\section*{Logarithmic hot-electron trapping and dynamic on-resistance}

A GaN HEMT is hard-switched, and each turn-on sends hot electrons into traps above its channel. The trapped charge persists into the on-state and raises the on-resistance. This guide derives how that rise depends on the switching time. Stop at each \textbf{Predict} and write down your answer before reading on.

\subsection*{1. Premises and conventions}

The elementary charge is $q>0$, and $n$ is the number of trapped electrons per unit area, with $n=0$ at the start. The model rests on these premises.
\begin{enumerate}
\item The channel is a plane at $z=0$ with electron density $n_s$ when $n=0$. The traps lie in the plane $z=d$. The layers between have permittivity $\varepsilon$. Over a section of length $\ell$ between gate and drain, all densities are uniform in the plane.
\item Trapping leaves the electric field outside the region $0<z<d$ unchanged.
\item Each switching period contains one hot interval of duration $t_s$. During it the bus voltage $V$ drops uniformly along the section, so the lateral field is $F=V/\ell$, and the current is the same in every period. No electrons are trapped outside these intervals.
\item A channel electron starts from rest, gains energy from $F$, and loses that energy in collisions with mean free path $\lambda$. It can enter a trap if its energy reaches the barrier $\Phi$, whose top lies at $z=d$. The chance that such an electron is then redirected and captured does not depend on $n$.
\item Trapped electrons are not released during the time considered.
\item In the on-state the section is ohmic, with width $W$ and a mobility $\mu$ that does not depend on $n$. The remaining series resistance is constant.
\end{enumerate}

\subsection*{2. How trapped charge raises the barrier}

\textbf{Predict.} The trap plane gains the charge $-qn$ per unit area. What must happen in the channel?

By premise 2, the total change of charge between the two outer regions is zero, by Gauss's law. The channel therefore changes by $+qn$ per unit area, which means that it loses $n$ electrons:
\begin{equation}
n_{\mathrm{ch}}=n_s-n .
\label{eq:channel}
\end{equation}
Gauss's law at the channel plane gives the field change $\Delta E_z=qn/\varepsilon$ for $0<z<d$. The potential at the traps, relative to the channel, changes by $-qnd/\varepsilon$. An electron has potential energy $-q$ times the potential, so the barrier becomes
\begin{equation}
\Phi(n)=\Phi_0+\frac{q^2 d}{\varepsilon}\,n .
\label{eq:barrier}
\end{equation}
The added energy grows linearly from the channel to the trap plane, so the top of the barrier stays at $z=d$.

\subsection*{3. The trapping rate}

\textbf{Predict.} How does the fraction of electrons that reach the energy $\Phi$ depend on $\Phi$?

To gain $\Phi$, an electron must travel a distance $\Phi/(qF)$ without an energy-losing collision. For a mean free path $\lambda$ the probability of this is
\begin{equation}
P(\Phi)=\int_{\Phi/(qF)}^{\infty}\frac{e^{-s/\lambda}}{\lambda}\,ds
=e^{-\Phi/w},\qquad w=qF\lambda=\frac{qV\lambda}{\ell}.
\label{eq:lucky}
\end{equation}
Let $\theta$ be the accumulated hot time, the sum of all hot intervals so far. The trapping rate is proportional to $P(\Phi(n))$. Calling its value at $n=0$ $r_0$, which absorbs the constant factor $e^{-\Phi_0/w}$, we obtain
\begin{equation}
\frac{dn}{d\theta}=r_0\,e^{-n/n_0},\qquad
n_0=\frac{\varepsilon w}{q^2 d}=\frac{\varepsilon\lambda V}{q\,\ell\,d}.
\label{eq:rate}
\end{equation}
Thus $n_0$ is the trapped density that raises the barrier by $w$ and lowers the rate by a factor $e$.

\subsection*{4. Solving for the trapped density}

\textbf{Predict.} The rate falls exponentially with $n$. Will $n$ level off at a finite value?

Separate the variables and integrate from the empty state:
\begin{equation}
\int_0^n e^{n'/n_0}\,dn'=\int_0^\theta r_0\,d\theta'
\quad\Longrightarrow\quad
n_0\left(e^{n/n_0}-1\right)=r_0\theta .
\end{equation}
Solving for $n$ gives
\begin{equation}
n=n_0\ln\!\left(1+\frac{r_0\theta}{n_0}\right).
\label{eq:hotlaw}
\end{equation}
This grows without bound, so within the rate law the density does not level off. As a check, differentiation gives $dn/d\theta=r_0/(1+r_0\theta/n_0)$, and the denominator equals $e^{n/n_0}$, as equation~\eqref{eq:rate} requires.

The clock on the bench measures switching time $t$, not hot time. At frequency $f$, the number of complete periods is $ft$, so $\theta=f t_s t$ at the end of each period. Hence
\begin{equation}
n(t)=n_0\ln\!\left(1+\frac{t}{\tau}\right),\qquad
\tau=\frac{n_0}{r_0 f t_s}.
\label{eq:law}
\end{equation}
For $t\ll\tau$, the expansion $\ln(1+x)\approx x$ gives linear growth, $n\approx r_0 f t_s t$. For $t\gg\tau$, the growth is logarithmic.

\subsection*{5. From trapped density to on-resistance}

\textbf{Predict.} If one per cent of the channel electrons are lost, by roughly how much does the resistance of the section rise?

Let $R_t=\ell/(q\mu W n_s)$ be the resistance of the section before trapping. Equation~\eqref{eq:channel} replaces $n_s$ by $n_s-n$, and the series resistance cancels in the difference:
\begin{equation}
\Delta R=R_t\left(\frac{n_s}{n_s-n}-1\right)=R_t\,\frac{n}{n_s-n}.
\label{eq:full}
\end{equation}
For $n\ll n_s$ this becomes
\begin{equation}
\Delta R\approx R_t\,\frac{n}{n_s}
=R_t\,\frac{n_0}{n_s}\ln\!\left(1+\frac{t}{\tau}\right),
\label{eq:linear}
\end{equation}
so a loss of one per cent raises the section resistance by about one per cent. Dividing equation~\eqref{eq:linear} by equation~\eqref{eq:full} gives $1-n/n_s$: the linear form is too low by the fraction $n/n_s$ of the full rise.

\subsection*{6. The rise per decade}

\textbf{Predict.} Is a small trapped density enough to make the rise per decade constant?

Subtract the linear rise at $t$ from that at $10t$, and write $x=t/\tau$. Since
\begin{equation}
\frac{1+10x}{1+x}=10\left[1-\frac{9}{10(1+x)}\right],
\end{equation}
the difference is
\begin{equation}
\Delta R(10t)-\Delta R(t)\approx R_t\frac{n_0}{n_s}
\left\{\ln 10+\ln\!\left[1-\frac{9}{10(1+x)}\right]\right\}.
\label{eq:decade}
\end{equation}
The second logarithm depends on time and vanishes as $x\to\infty$. A small density is therefore not enough: the time must also be long compared with $\tau$. Under the two conditions
\begin{equation}
t\gg\tau,\qquad n_0\ln\!\left(1+\frac{10t}{\tau}\right)\ll n_s,
\end{equation}
where the second covers the end of the decade, the rise per decade is the constant
\begin{equation}
\boxed{\;\Delta R_{\mathrm{dec}}=R_t\,\frac{n_0}{n_s}\ln 10
=R_t\,\frac{\varepsilon\lambda V}{q\,\ell\,d\,n_s}\ln 10\;}
\label{eq:final}
\end{equation}
The initial rate $r_0$, the frequency and the hot interval are absent from this slope. They set $\tau$, and so shift the line along the logarithmic time axis.

\subsection*{7. Numerical illustration}

Consider a model HEMT rated at 650 V, hard-switched at $V=$ 400 V and $f=$ 100 kHz. All of the following parameters are assumed:
\begin{itemize}
\item hot interval $t_s=$ 10 ns, section length $\ell=$ 10 $\mu$m, mean free path $\lambda=$ 2 nm;
\item trap distance $d=$ 50 nm, relative permittivity $\varepsilon/\varepsilon_0=$ 9;
\item initial rate $r_0=$ 10¹⁴ cm$^{-2}$\,s$^{-1}$, channel density $n_s=$ 10¹³ cm$^{-2}$;
\item section resistance $R_t=$ 30 m$\Omega$, total initial on-resistance 50 m$\Omega$.
\end{itemize}

Equation~\eqref{eq:lucky} gives $w=$ 80 meV. Equation~\eqref{eq:rate} then gives $n_0=$ 7.96 × 10¹⁰ cm$^{-2}$, and equation~\eqref{eq:law} gives $\tau=$ 0.796 s.

\textbf{Predict.} By how much should the resistance rise between 100 s and 1000 s?

Equation~\eqref{eq:final} gives 0.550 m$\Omega$ per decade. The table compares the linear and full forms.

\begin{center}
\begin{tabular}{cccc}
\hline
$t$ (s) & $n$ (cm$^{-2}$) & linear $\Delta R$ (m$\Omega$) & full $\Delta R$ (m$\Omega$)\\
\hline
10 & 2.08 × 10¹¹ & 0.623 & 0.636\\
100 & 3.85 × 10¹¹ & 1.16 & 1.20\\
1000 & 5.68 × 10¹¹ & 1.70 & 1.81\\
\hline
\end{tabular}
\end{center}

The linear form rises by 0.533 m$\Omega$ in the first decade and by 0.548 m$\Omega$ in the second. The second step lies within one per cent of the constant in equation~\eqref{eq:final}. At 1000 s the trapped density is 5.68\% of $n_s$, which is also the fraction by which the linear form falls short of the full rise. With the full form, the model's total on-resistance has then increased by 3.61\%.

The step from equation~\eqref{eq:decade} to the constant rise per decade in equation~\eqref{eq:final} is illustrated by plotting $\Delta R$ against switching time, at $V=$ 400 V, $f=$ 100 kHz and the other parameters listed above. The linear form approaches the straight line of slope $\Delta R_{\mathrm{dec}}$ only when $t\gg\tau$. The full form follows the linear one at first and then climbs visibly above it, as $n$ becomes a larger fraction of $n_s$.

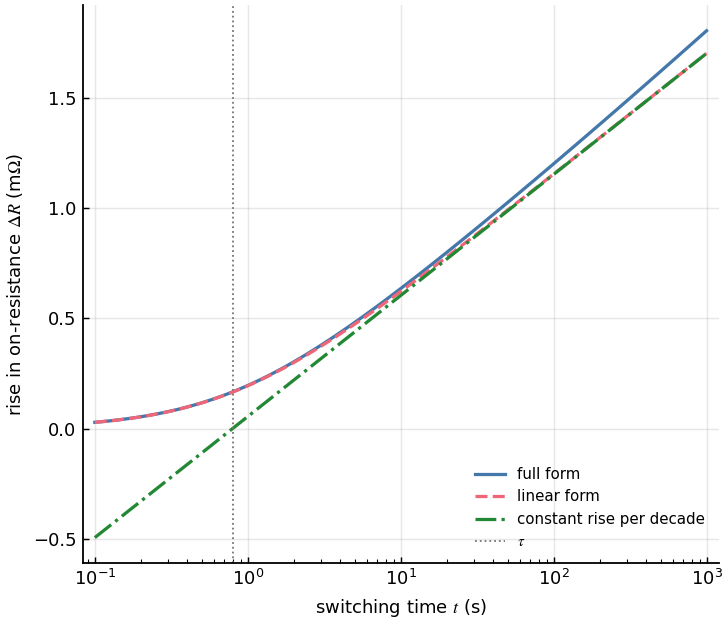

